# Appendix: Crossover from superfluorescence to amplified spontaneous emission

## A.1 Premises

1. $N\gg1$ identical two-level emitters fill a rod of length $L$ and cross-section $S$ with uniform density $\rho=N/SL$. The host is lossless and dispersionless, with refractive index $n$. The transition has angular frequency $\omega_0$ and wavelength $\lambda=2\pi c/n\omega_0$ in the host. Its dipole matrix element $d$ includes the local-field factor and is parallel to the polarization of the light.
2. The field is one transverse mode of area $S$ that travels toward $+z$, enters in the vacuum state and is not reflected. The rotating-wave, Markov and slowly varying envelope approximations are made.
3. The time $t$ is the retarded time, that is, laboratory time minus $nz/c$. At $t=0$ every emitter is in its upper state.
4. Each emitter is dephased by its own memoryless bath, so that an isolated dipole amplitude decays as $e^{-t/T_2}$. There is no inhomogeneous broadening. The times considered are short compared with the lifetime of an isolated emitter, and population decay into other modes is dropped.
5. The fraction $q$ of emitters that have left the upper state is small.

The golden rule gives the emission rates of one emitter into the forward mode and into all modes of the host:

$$\gamma=\frac{\omega_0d^2}{2\hbar\varepsilon_0ncS},\qquad \Gamma=\frac{n\omega_0^3d^2}{3\pi\varepsilon_0\hbar c^3}.$$

Their ratio is $\gamma/\Gamma=3\lambda^2/8\pi S$. The cooperative time $\tau_R$ is defined by

$$\frac1{\tau_R}=N\gamma=\frac{3\rho\lambda^2L\Gamma}{8\pi}.\tag{1}$$

## A.2 Linearized Maxwell–Bloch equations

Let $a(z,t)$ be the field envelope, normalized so that $\langle a^\dagger a\rangle$ is the photon flux. Let $\sigma_j$ and $w_j$ be the lowering and inversion operators of emitter $j$. With propagation and coupling phases absorbed into $\sigma_j$, the Heisenberg–Langevin equations are

$$\partial_za=\sqrt\gamma\sum_j\sigma_j\,\delta(z-z_j),\qquad \partial_t\sigma_j=-\frac{\sigma_j}{T_2}+\sqrt\gamma\,w_ja+f_j .$$

By premise 5 we set $w_j=1$. Dephasing leaves the upper-state population $\langle\sigma_j^\dagger\sigma_j\rangle=1$ unchanged, whereas the damping term would reduce it at the rate $2/T_2$. The noise must make up this loss, which fixes

$$\langle f_j^\dagger(t)f_k(t')\rangle=\frac{2}{T_2}\,\delta_{jk}\,\delta(t-t').$$

Introduce the dimensionless quantities

$$x=z/L,\qquad s=t/\tau_R,\qquad g=T_2/\tau_R,\qquad A=\sqrt{\tau_R}\,a,$$

together with $b=\sqrt N\,\bar\sigma$ and $F=\tau_R\sqrt N\,\bar f$, where the bar averages over a thin slice of the rod. Equation (1) then removes the coupling constant:

$$\partial_xA=b,\qquad \partial_sb=-\frac bg+A+F.\tag{2}$$

A slice of width $\epsilon$ holds $N\epsilon$ initially uncorrelated emitters, so $\langle b^\dagger b\rangle=1/\epsilon$ at $s=0$. In the continuum limit,

$$\langle b^\dagger(x,0)\,b(x',0)\rangle=\delta(x-x'),\qquad \langle F^\dagger(x,s)F(x',s')\rangle=\frac2g\,\delta(x-x')\,\delta(s-s').\tag{3}$$

The initial polarization, the noise and the incoming field are mutually uncorrelated.

## A.3 Gain and emitted flux

Take the Laplace transform of (2) in $s$, with variable $p$, and eliminate $\tilde b$:

$$\partial_x\tilde A=\frac{\tilde A+b(x,0)+\tilde F}{p+1/g}.\tag{4}$$

A steady probe detuned by $\Delta$ corresponds to $p=-i\Delta\tau_R$. Its amplitude is multiplied across the rod by $\exp[1/(p+1/g)]$, and its intensity therefore by $\exp[\alpha L/(1+\Delta^2T_2^2)]$. The resonant intensity gain coefficient $\alpha$ is given by

$$\alpha L=2g=\frac{2T_2}{\tau_R}.\tag{5}$$

According to (4), a source a distance $x$ upstream contributes with the factor

$$\frac{e^{x/(p+1/g)}}{p+1/g}=\sum_{k=0}^\infty\frac{x^k}{k!\,(p+1/g)^{k+1}}.$$

Inverting term by term gives the Green function

$$G(x,s)=e^{-s/g}\sum_{k=0}^\infty\frac{(xs)^k}{(k!)^2}=e^{-s/g}I_0\big(2\sqrt{xs}\big),$$

where $I_m$ denotes a modified Bessel function. The field is

$$A(x,s)=A_{\rm vac}+\int_0^xdx'\Big[G(x-x',s)\,b(x',0)+\int_0^sds'\,G(x-x',s-s')F(x',s')\Big].$$

The term $A_{\rm vac}$ is linear in the annihilation operators of the incoming vacuum and drops out of normally ordered averages. With (3), the scaled flux $J=\langle A^\dagger A\rangle$ is

$$J(x,s)=\int_0^xdx'\Big[G^2(x',s)+\frac2g\int_0^sG^2(x',s')\,ds'\Big].\tag{6}$$

The first term comes from the initial fluctuations and the second from the dephasing noise. The output flux $J(1,s)/\tau_R$ starts at $N\gamma$, the value for independent emitters.

## A.4 The collective dipole

Write $\langle b^\dagger(x,s)\,b(x',s)\rangle=\delta(x-x')+C$. Then $C/N$ is the correlation $\langle\sigma_j^\dagger\sigma_k\rangle$ of two different emitters. In the equation of motion that follows from (2), the noise cancels the damping of the delta function. For $x'\to x$ the remainder obeys

$$\partial_sC+\frac2gC=\langle A^\dagger b+b^\dagger A\rangle=\partial_xJ,\tag{7}$$

where the last step uses $b=\partial_xA$. Comparison with (6) shows that $C=\int_0^sG^2(x,s')\,ds'$ is the solution with $C=0$ at $s=0$.

Bloch vectors tipped from the upper pole by a common small angle $\theta$, with a common azimuth, have $\langle\sigma_j^\dagger\sigma_k\rangle=\theta^2/4$. We accordingly define the tipping angle at the exit face $x=1$ by $\theta^2=4C/N$:

$$\theta^2(s)=\frac4N\int_0^se^{-2s'/g}I_0^2\big(2\sqrt{s'}\big)\,ds'.\tag{8}$$

**Convention.** The emission is called superfluorescence if the linear solution (8), continued in time, reaches $\theta=1$. The time at which it does so is the delay $t_{\rm del}$. Otherwise the emission is called amplified spontaneous emission (ASE).

Each photon added to the field removes one excitation, so $N\,\partial_sq=\partial_xJ$. Integrating (7), and using the fact that $\theta$ increases with $s$, gives at the exit face

$$q=\frac{\theta^2}{4}+\frac1{2g}\int_0^s\theta^2\,ds'\le\frac{\theta^2}{4}\Big(1+\frac{2s}{g}\Big).\tag{9}$$

This bound serves to check premise 5.

For finite $g$ the integral (8) converges as $s\to\infty$. Squaring the series of $I_0$ gives $I_0^2(2\sqrt{xs})=\sum_k(2k)!\,(xs)^k/(k!)^4$, and termwise integration yields

$$\frac2g\int_0^\infty G^2(x,s)\,ds=\sum_{k=0}^\infty\frac{(2k)!}{(k!)^3}\Big(\frac{gx}{2}\Big)^k=e^{gx}I_0(gx).\tag{10}$$

The last equality follows by expanding $e^uI_0(u)=\pi^{-1}\int_0^\pi e^{2u\cos^2(\varphi/2)}d\varphi$ in powers of $u$. The tipping angle thus approaches the limit

$$\theta_\infty^2=\frac{2g}{N}\,e^gI_0(g).\tag{11}$$

The right side increases monotonically from zero to infinity with $g$. There is therefore a single threshold, $\theta_\infty=1$, between ASE and superfluorescence.

## A.5 Delay and threshold

Assume now $s\gg1$ and $g\gg1$. Put $s'=y^2$ in (8) and use the asymptotic form $I_0^2(2y)\simeq e^{4y}/4\pi y$:

$$\theta^2\simeq\frac{2}{\pi N}\int_0^{\sqrt s}e^{h(y)}\,dy,\qquad h(y)=4y-\frac{2y^2}{g}=2g-\frac{2(y-g)^2}{g}.\tag{12}$$

**Without dephasing.** For $g\to\infty$, Eq. (12) gives $\theta^2\simeq e^{4\sqrt s}/2\pi N$. This reaches unity at the undamped delay

$$t_D=\frac{\tau_R\Lambda^2}{16},\qquad \Lambda=\ln(2\pi N).\tag{13}$$

**Threshold.** For finite $g$ the exponent $h$ has its maximum $2g=\alpha L$ at $y=g$, that is, at the time $t_*=T_2^2/\tau_R$. Integration over the whole Gaussian peak gives

$$\theta_\infty^2\simeq\sqrt{\frac{\alpha L}{\pi}}\;\frac{e^{\alpha L}}{N}.\tag{14}$$

Setting $\theta_\infty=1$ and taking the logarithm, we find

$$(\alpha L)_c\simeq\Lambda-\tfrac12\ln\big[4\pi(\alpha L)_c\big].$$

Since $\sqrt{\tau_Rt_D}=\tau_R\Lambda/4$, the threshold to leading order in $\Lambda$ is

$$(\alpha L)_c\simeq\ln(2\pi N),\qquad T_{2c}\simeq2\sqrt{\tau_Rt_D}.\tag{15}$$

**Delay with dephasing.** For $\sqrt s\le g$ the slope of $h$ lies between 0 and 4. The integral in (12) is then $e^{h(\sqrt s)}$ times a factor between $(1-e^{-4\sqrt s})/4$ and $\sqrt s$. Up to terms of order $\ln\Lambda$, the condition $\theta=1$ becomes

$$4\sqrt s-\frac{2s}{g}=\Lambda .$$

The smaller root is $\sqrt s=g\big(1-\sqrt{1-\Lambda/2g}\big)$. With (5) and (13) it gives

$$t_{\rm del}\simeq\frac{4t_D}{\big(1+\sqrt{1-\Lambda/\alpha L}\big)^2}.\tag{16}$$

This delay rises from $t_D$ at infinite $T_2$ to $4t_D$ at $\alpha L=\Lambda$. Below that gain there is no real root, in agreement with (15).

Throughout the range of (16), $s\le\Lambda^2/4$ and $g\ge\Lambda/2$, so (9) gives $q\le(1+\Lambda)\theta^2/4$. Replacing the level $\theta^2=1$ by a small fixed multiple of $1/(1+\Lambda)$ keeps $q$ small and shifts $\Lambda$ by terms of order $\ln\Lambda$. The leading-order results (15) and (16) are therefore consistent with premise 5.

## A.6 The three regimes

We divide superfluorescence into pure and damped according to whether an isolated dipole keeps more or less than $1/e$ of its amplitude over the time $t_D$. For $\Lambda>8$ this boundary lies above the threshold (15). To leading order in $\Lambda$, the regimes are:

| Regime | Dephasing time | Gain |
|---|---|---|
| Pure superfluorescence | $T_2>t_D$ | $\alpha L>\Lambda^2/8$ |
| Damped superfluorescence | $2\sqrt{\tau_Rt_D}<T_2<t_D$ | $\Lambda<\alpha L<\Lambda^2/8$ |
| ASE | $T_2<2\sqrt{\tau_Rt_D}$ | $\alpha L<\Lambda$ |

In **pure superfluorescence**, expansion of (16) gives $t_{\rm del}\simeq t_D\big(1+\sqrt{\tau_Rt_D}/T_2\big)$. This first-order relative shift is below $4/\Lambda$.

In **damped superfluorescence**, an isolated dipole would dephase before the pulse appears. The exponent $h$ nevertheless reaches $\Lambda$ before its maximum, so the collective dipole forms, with the longer delay (16).

In **ASE**, the tipping angle levels off below unity. For $g\gg1$, Eq. (12) shows that it does so on the time scale $t_*$. The first term of (6) dies away, and the dephasing noise sustains a stationary output. From (10) and the identity $\frac{d}{du}\{ue^u[I_0(u)-I_1(u)]\}=e^uI_0(u)$, the photon flux is

$$\Phi_\infty=\frac1{\tau_R}\int_0^1e^{gx}I_0(gx)\,dx=\frac{e^g}{\tau_R}\big[I_0(g)-I_1(g)\big].\tag{17}$$

It holds as long as $q$ in (9) stays small. At $T_2=\sqrt{\tau_Rt_D}$, where $\alpha L=\ln\sqrt{2\pi N}$, the time $t_*$ equals $t_D$. Equation (14) gives there $\theta_\infty^2\simeq\sqrt{\Lambda/N}\ll1$, so this point lies inside the ASE regime.

## A.7 Illustration: a model of O₂⁻ in KCl between 10 and 30 K

We treat the O₂⁻ centres as two-level emitters that satisfy premises 1–5. For the host we take $n=\sqrt{\varepsilon_\infty}$ with $\varepsilon_\infty$ = 2.2, the compiled value for KCl (Pishtshev 2010). The remaining parameters are assumed, so the results are those of the model:

- vacuum wavelength 630 nm and radiative lifetime $1/\Gamma$ = 1000 ns, with no other decay channel;
- density of excited centres $\rho$ = 2 × 10¹⁵ cm⁻³;
- length $L$ = 5 mm and cross-section $S=\lambda L$;
- dephasing time $T_2=T_{2,0}(T_0/T)^3$ at temperature $T$, with $T_{2,0}$ = 600 ps at $T_0$ = 10 K.

These give $\lambda$ = 425 nm, $N$ = 2.12 × 10¹⁰ and $\Lambda$ = 25.6. Equations (1) and (13) give $\tau_R$ = 4.64 ps and $t_D$ = 190 ps. The table compares the delay found by solving $\theta=1$ numerically in (8) with the leading-order form (16).

| $T$ (K) | $T_2$ (ps) | $\alpha L$ | Delay from (8) (ps) | Delay from (16) (ps) | Regime |
|---|---|---|---|---|---|
| 10 | 600 | 258 | 199 | 201 | pure |
| 15 | 178 | 76.6 | 227 | 231 | damped |
| 20 | 75 | 32.3 | 330 | 360 | damped |
| 25 | 38.4 | 16.5 | none | none | ASE |
| 30 | 22.2 | 9.57 | none | none | ASE |

Pure superfluorescence gives way to damped superfluorescence at 14.7 K, where $T_2=t_D$. The threshold $\theta_\infty=1$ of (11) lies at $\alpha L$ = 22.8, which corresponds to $T_2$ = 52.9 ps and a temperature of 22.5 K. The leading-order form (15) places it at $T_2$ = 59.5 ps and 21.6 K.

At 25 K the limiting tipping angle is 0.041 rad and the stationary flux (17) is 2.9 × 10¹⁶ photons per second. By the time $2t_*$ = 635 ps, $\theta^2$ has reached 99.1 % of its limit, while (9) bounds $q$ by 0.014. This time and the tabulated delays are less than a thousandth of $1/\Gamma$, so the stationary state is reached within premises 4 and 5. At 30 K the limiting angle has fallen to 0.0011 rad and the flux to 6.5 × 10¹³ photons per second.

The tipping angle reaches $\theta=1$ just after $t_D$ at 10 K and progressively later at 15 and 20 K, whereas at 25 and 30 K it levels off far below unity. The curves show $\theta(t)$ from (8) for the five dephasing times of the table, with $N$ = 2.12 × 10¹⁰ and $\tau_R$ = 4.64 ps held fixed. Near and above $\theta=1$ premise 5 fails, and they are only the continuation of the linear solution that defines the delay.

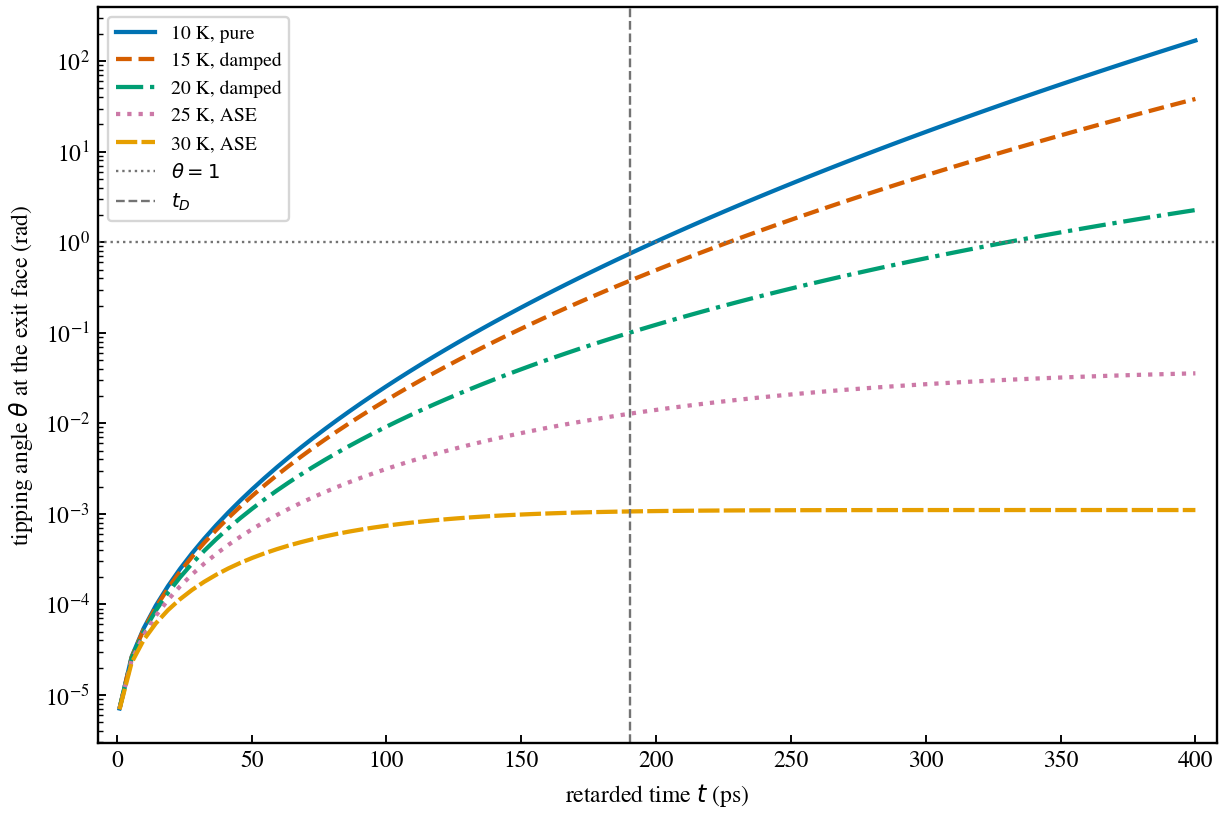

